\section*{Effective conductance of a mesh with random bonds}

A square mesh of metal lines loses some of its segments. What single conductance, placed in every segment of an intact mesh, represents the damaged one? The derivation below answers this for a general lattice in which each node has $z$ bonds, and then sets $z=4$. Cover the text after each question marked \textbf{Predict}, write down your answer, and read on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The network is a periodic lattice in two or three dimensions. Each node has $z>2$ bonds, and the bond vectors leaving any node sum to zero.
\item For each node there are lattice symmetries that keep it fixed and carry any one of its bonds into any other. A periodic block of $N$ nodes keeps these symmetries. The limit $N\to\infty$ is taken at the end.
\item Bonds obey Ohm's law, and Kirchhoff's current law holds at every node.
\item Each bond has a conductance $g\ge 0$ drawn independently from the same finite set of values $g_i$, with probabilities $p_i$. Averages are written
\begin{equation}
\langle f(g)\rangle=\sum_i p_i f(g_i),\qquad \sum_i p_i=1 .
\end{equation}
\item The effective medium is the same lattice with one conductance $g_m>0$ in every bond. Its value is fixed by a closure premise: put one random bond into the uniform medium, and require that the voltage this bond adds to its own ends averages to zero.
\end{enumerate}

Premise 5 replaces the random surroundings of a bond by a uniform medium. Everything else follows from circuit laws and algebra.

A voltage across a bond from node $A$ to node $B$ means the potential at $A$ minus the potential at $B$. A current is positive when it flows from $A$ to $B$.

\subsection*{2. Conductance between two neighbours}

We first need the conductance $G_{AB}$ of the whole uniform medium between neighbouring nodes $A$ and $B$. It is the current $I$ fed in at $A$ and removed at $B$, divided by the resulting voltage.

\textbf{Predict.} Current enters at $A$ alone and leaves evenly through all nodes. How does it divide among the bonds of $A$?

Feed $I$ into $A$ and remove $I/N$ from each of the $N$ nodes, $A$ included. Input and output balance. The potentials in a connected network are then determined up to a constant, so the currents share every symmetry of the sources. The symmetries that fix $A$ make its $z$ bonds equivalent. The net current entering $A$ is $I(1-1/N)$, and each bond carries away
\begin{equation}
i_1=\frac{I}{z}\left(1-\frac1N\right).
\end{equation}

Now take a second arrangement: remove $I$ from $B$ and feed $I/N$ into every node. By the same argument each bond of $B$ brings in a current $i_1$. In the bond $AB$ this current also flows from $A$ to $B$.

\textbf{Predict.} What sources remain when the two arrangements are added?

The evenly spread currents cancel. What remains is $I$ into $A$ and $I$ out of $B$. Kirchhoff's and Ohm's laws are linear, so the bond currents add as well, and the direct bond carries $2i_1$. Its voltage is $2i_1/g_m$, which gives
\begin{equation}
G_{AB}=\frac{I}{2i_1/g_m}=\frac{z g_m}{2}\,\frac{N}{N-1}
\;\longrightarrow\;\frac{z}{2}\,g_m\qquad(N\to\infty).
\label{eq:GAB}
\end{equation}

\textbf{Predict.} What conductance is left between $A$ and $B$ if their direct bond is taken out?

The direct bond and the rest of the network have the same two terminals, so they are in parallel and their conductances add. With $G'_{AB}$ for the rest,
\begin{equation}
G'_{AB}=G_{AB}-g_m=\kappa g_m,\qquad \kappa=\frac z2-1 .
\label{eq:Gprime}
\end{equation}
Since $z>2$, the number $\kappa$ is positive. For the square mesh $\kappa=1$: the rest of the mesh conducts between two neighbours as well as the one bond that joins them directly.

\subsection*{3. One foreign bond in a uniform field}

Apply a uniform field $\mathbf E$ to the effective medium. A bond with vector $\mathbf d$ then has the voltage $\mathbf E\cdot\mathbf d$. The currents leaving any node sum to
\begin{equation}
g_m\,\mathbf E\cdot\sum_{\text{bonds}}\mathbf d=0
\end{equation}
by premise 1, so Kirchhoff's law is satisfied. Choose a bond $AB$ whose voltage $V_m$ in this field is not zero, and change its conductance from $g_m$ to $g$.

\textbf{Predict.} If all voltages stayed as they were, by how much would the current balance at $A$ fail?

The bond would carry $gV_m$ in place of $g_mV_m$. The total current leaving $A$ through its bonds would change from zero to $(g-g_m)V_m$, and the total leaving $B$ would become the opposite of this. All other nodes would remain balanced.

The true voltages are therefore the old ones plus a correction that repairs these two nodes. The correction must send out of $A$ the current
\begin{equation}
I_0=(g_m-g)V_m
\end{equation}
and collect the same current at $B$. These are the equations of the changed network with no applied field, with a source $I_0$ at $A$ and a sink $I_0$ at $B$.

\textbf{Predict.} Which conductance does this source see: that of the original network or that of the changed one?

It sees the changed one, because the correction currents also obey Ohm's law with the new bond in place. The new bond $g$ lies in parallel with the rest, whose conductance is $\kappa g_m$ by \eqref{eq:Gprime}. The extra voltage across $AB$ is
\begin{equation}
\delta V=\frac{I_0}{g+\kappa g_m}
=V_m\,\frac{g_m-g}{g+\kappa g_m}.
\label{eq:dV}
\end{equation}
The sign can be read off directly. A bond that conducts less than the medium has $\delta V>0$ for $V_m>0$, so it takes more than its share of voltage. A bond that conducts more takes less.

\subsection*{4. The self-consistency condition}

\textbf{Predict.} Turn the closure premise into an equation for $g_m$.

Average \eqref{eq:dV} over the possible values of $g$, set the result to zero, and divide by $-V_m$:
\begin{equation}
\boxed{\;\left\langle\frac{g-g_m}{g+\left(\frac z2-1\right)g_m}\right\rangle=0\;}
\label{eq:EMT}
\end{equation}
This is Kirkpatrick's effective-medium equation. The field has dropped out, and the lattice enters through $z$ alone.

The condition was imposed on voltage. Does it also give the right mean current? The total voltage on the inserted bond is
\begin{equation}
V=V_m+\delta V=V_m\,\frac{(1+\kappa)g_m}{g+\kappa g_m}.
\label{eq:V}
\end{equation}
Write the numerator in \eqref{eq:EMT} as $g-g_m=(g+\kappa g_m)-(1+\kappa)g_m$. The condition then reads
\begin{equation}
\left\langle\frac{(1+\kappa)g_m}{g+\kappa g_m}\right\rangle=1,
\label{eq:one}
\end{equation}
which is $\langle V\rangle=V_m$. For the current, use $g=(g+\kappa g_m)-\kappa g_m$ and then \eqref{eq:one}:
\begin{equation}
\langle gV\rangle
=V_m\left[(1+\kappa)g_m-\kappa g_m\right]
=g_mV_m .
\end{equation}
The ratio of mean current to mean voltage is $g_m$, as it must be for a bond of the effective medium.

\subsection*{5. When does a solution exist?}

Let $F(g_m)$ denote the average in \eqref{eq:EMT}.

\textbf{Predict.} Does $F$ rise or fall as $g_m$ grows?

Differentiate one term by the quotient rule:
\begin{equation}
\frac{d}{dg_m}\,\frac{g-g_m}{g+\kappa g_m}
=\frac{-(g+\kappa g_m)-\kappa(g-g_m)}{(g+\kappa g_m)^2}
=-\frac{(1+\kappa)g}{(g+\kappa g_m)^2}.
\end{equation}
Terms with $g>0$ fall, and terms with $g=0$ stay at $-1/\kappa$. If some bonds conduct, $F$ falls strictly, so there is at most one positive solution.

Let $p>0$ be the total probability of bonds with $g>0$. As $g_m\to0^+$, each conducting bond contributes $1$ and each cut bond contributes $-1/\kappa$. As $g_m\to\infty$, every term tends to $-1/\kappa$. Hence
\begin{equation}
F(0^+)=p-\frac{1-p}{\kappa}=\frac{(1+\kappa)p-1}{\kappa},
\qquad F(\infty)=-\frac1\kappa<0 .
\end{equation}
A continuous, strictly falling function with a negative final value crosses zero if and only if it starts above zero. With $1+\kappa=z/2$ this requires
\begin{equation}
p>p_c,\qquad p_c=\frac2z .
\label{eq:pc}
\end{equation}
The effective-medium threshold does not depend on the values of the nonzero conductances.

\subsection*{6. Intact and cut bonds}

Now specialise to dilution. A bond is intact with probability $p$ and has conductance $g_0>0$. It is cut with probability $1-p$ and has conductance zero. For $g_m>0$, equation \eqref{eq:EMT} becomes
\begin{equation}
p\,\frac{g_0-g_m}{g_0+\kappa g_m}-\frac{1-p}{\kappa}=0 .
\end{equation}

\textbf{Predict.} Multiply out the denominators. Will the equation for $g_m$ be linear or quadratic?

Multiplication by $\kappa(g_0+\kappa g_m)$ gives
\begin{equation}
p\kappa(g_0-g_m)=(1-p)(g_0+\kappa g_m).
\end{equation}
Collect the terms in $g_0$ on the left and those in $g_m$ on the right:
\begin{equation}
g_0\left[p(1+\kappa)-1\right]=\kappa g_m\left[p+(1-p)\right]=\kappa g_m .
\end{equation}
The equation is linear. Insert $\kappa=z/2-1$ and divide numerator and denominator by $z/2$:
\begin{equation}
\boxed{\;g_m=g_0\,\frac{p-2/z}{1-2/z}\qquad\left(p>\frac2z\right)\;}
\label{eq:dil}
\end{equation}
At $p=1$ this returns $g_m=g_0$, and at $p=2/z$ it reaches zero.

The conductivity exponent $t$ is defined by $g_m\propto(p-p_c)^t$ as $p$ approaches $p_c$ from above. Equation \eqref{eq:dil} is proportional to $p-p_c$, so the effective-medium value is $t=1$.

\subsection*{7. Below the threshold}

For $p\le p_c$ there is no positive solution. To see which value the theory assigns there, let a cut bond keep a small conductance $\varepsilon g_0$ with $\varepsilon>0$, and let $\varepsilon\to0$ at the end. With $x=g_m/g_0$ the condition is
\begin{equation}
p\,\frac{1-x}{1+\kappa x}+(1-p)\,\frac{\varepsilon-x}{\varepsilon+\kappa x}=0 .
\end{equation}
Multiplying by both denominators and collecting powers of $x$ yields
\begin{equation}
\kappa x^2-bx-\varepsilon=0,\qquad
b=\frac{pz}{2}-1+\varepsilon\left[\frac{(1-p)z}{2}-1\right].
\label{eq:quad}
\end{equation}

\textbf{Predict.} How many roots of this quadratic are positive?

The product of the roots is $-\varepsilon/\kappa<0$, so exactly one is positive:
\begin{equation}
x=\frac{b+\sqrt{b^2+4\kappa\varepsilon}}{2\kappa}.
\end{equation}
As $\varepsilon\to0$, $b$ tends to $b_0=pz/2-1$ and the square root tends to $|b_0|$. Therefore
\begin{equation}
x\;\longrightarrow\;\frac{b_0+|b_0|}{2\kappa}
=\begin{cases}
b_0/\kappa, & p>2/z,\\
0, & p\le 2/z .
\end{cases}
\end{equation}
The upper line is \eqref{eq:dil} again. The lower line shows that the effective conductance vanishes at and below the threshold.

\textbf{Predict.} For the square mesh at $p=1/2$, what is $x$ before the limit is taken?

With $z=4$ and $p=1/2$ both parts of $b$ vanish, and $\kappa=1$. Equation \eqref{eq:quad} reduces to $x^2=\varepsilon$, so $g_m=\sqrt{g_0\,(\varepsilon g_0)}$. The effective conductance is the geometric mean of the two bond conductances.

The effective conductance $g_m/g_0$ of the square mesh is plotted against $p$ for $\varepsilon=0.1$, for $\varepsilon=0.01$ and in the limit $\varepsilon\to0$. The limiting curve is zero up to $p_c$ and then rises as a straight line. A small conductance left in the cut bonds rounds this corner and keeps $g_m$ positive below the threshold.

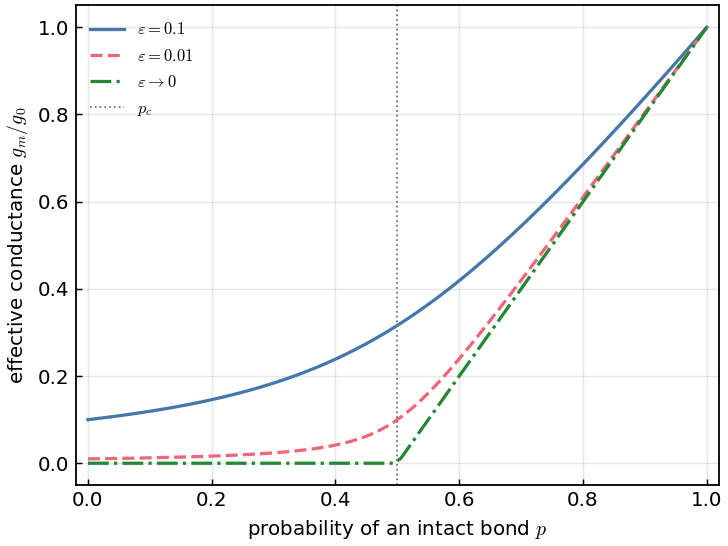

\subsection*{8. The square mesh}

For $z=4$ the result is
\begin{equation}
g_m=g_0(2p-1)\qquad\left(p>\tfrac12\right),\qquad p_c=\tfrac12 .
\label{eq:square}
\end{equation}
By the Harris--Kesten theorem, an infinite square lattice whose bonds are kept independently with probability $p$ has an infinite connected cluster with probability one if $p>1/2$, and with probability zero if $p\le1/2$. The effective-medium threshold of the square mesh thus coincides with the exact percolation threshold.

To use $g_m$ for a finite mesh, let $n_r$ parallel rows run from one electrode to the other, each with $n_s$ segments in series. Cross segments join neighbouring rows.

\textbf{Predict.} How much current flows in the cross segments of the effective medium?

None. If the potential falls by equal steps along every row, nodes in the same column are at equal potential, and Kirchhoff's law holds at each node. A row has conductance $g_m/n_s$, and the $n_r$ rows are in parallel. The resistance between the electrodes is
\begin{equation}
R_{\text{mesh}}=\frac{n_s}{n_r\,g_m}.
\label{eq:mesh}
\end{equation}

\subsection*{9. Numerical illustration: a metal-line mesh with cut segments}

Take a model square mesh of metal lines on an insulating layer. Each segment is 2000 nm long, 100 nm wide and 200 nm thick, and the metal has an assumed resistivity of 40 $\Omega\,$nm. The mesh has $n_r=100$ rows of $n_s=300$ segments. Segments are cut independently with probability 0.2, so $p=0.8$.

An intact segment has the resistance
\begin{equation}
\frac1{g_0}=\frac{\text{resistivity}\times\text{length}}{\text{width}\times\text{thickness}}
=4.00\ \Omega .
\end{equation}
With all segments intact, \eqref{eq:mesh} with $g_m=g_0$ gives $12.0\ \Omega$ between the electrodes.

\textbf{Predict.} Will the resistance rise by the factor $1/p=1.25$, or by more?

Since $2p-1<p$ for $p<1$, it rises by more. Equation \eqref{eq:square} gives
\begin{equation}
\frac{g_m}{g_0}=2p-1=0.600,\qquad
R_{\text{mesh}}=20.0\ \Omega ,
\end{equation}
an increase by the factor 1.67.

The voltages confirm the balance. By \eqref{eq:V} with $\kappa=1$, a bond along the rows has $V/V_m=2g_m/(g+g_m)$. This is $0.750$ for an intact segment and $2$ for the gap of a cut one. Their weighted mean is
\begin{equation}
p\times 0.750+(1-p)\times 2=1.00,
\end{equation}
as the closure premise demands.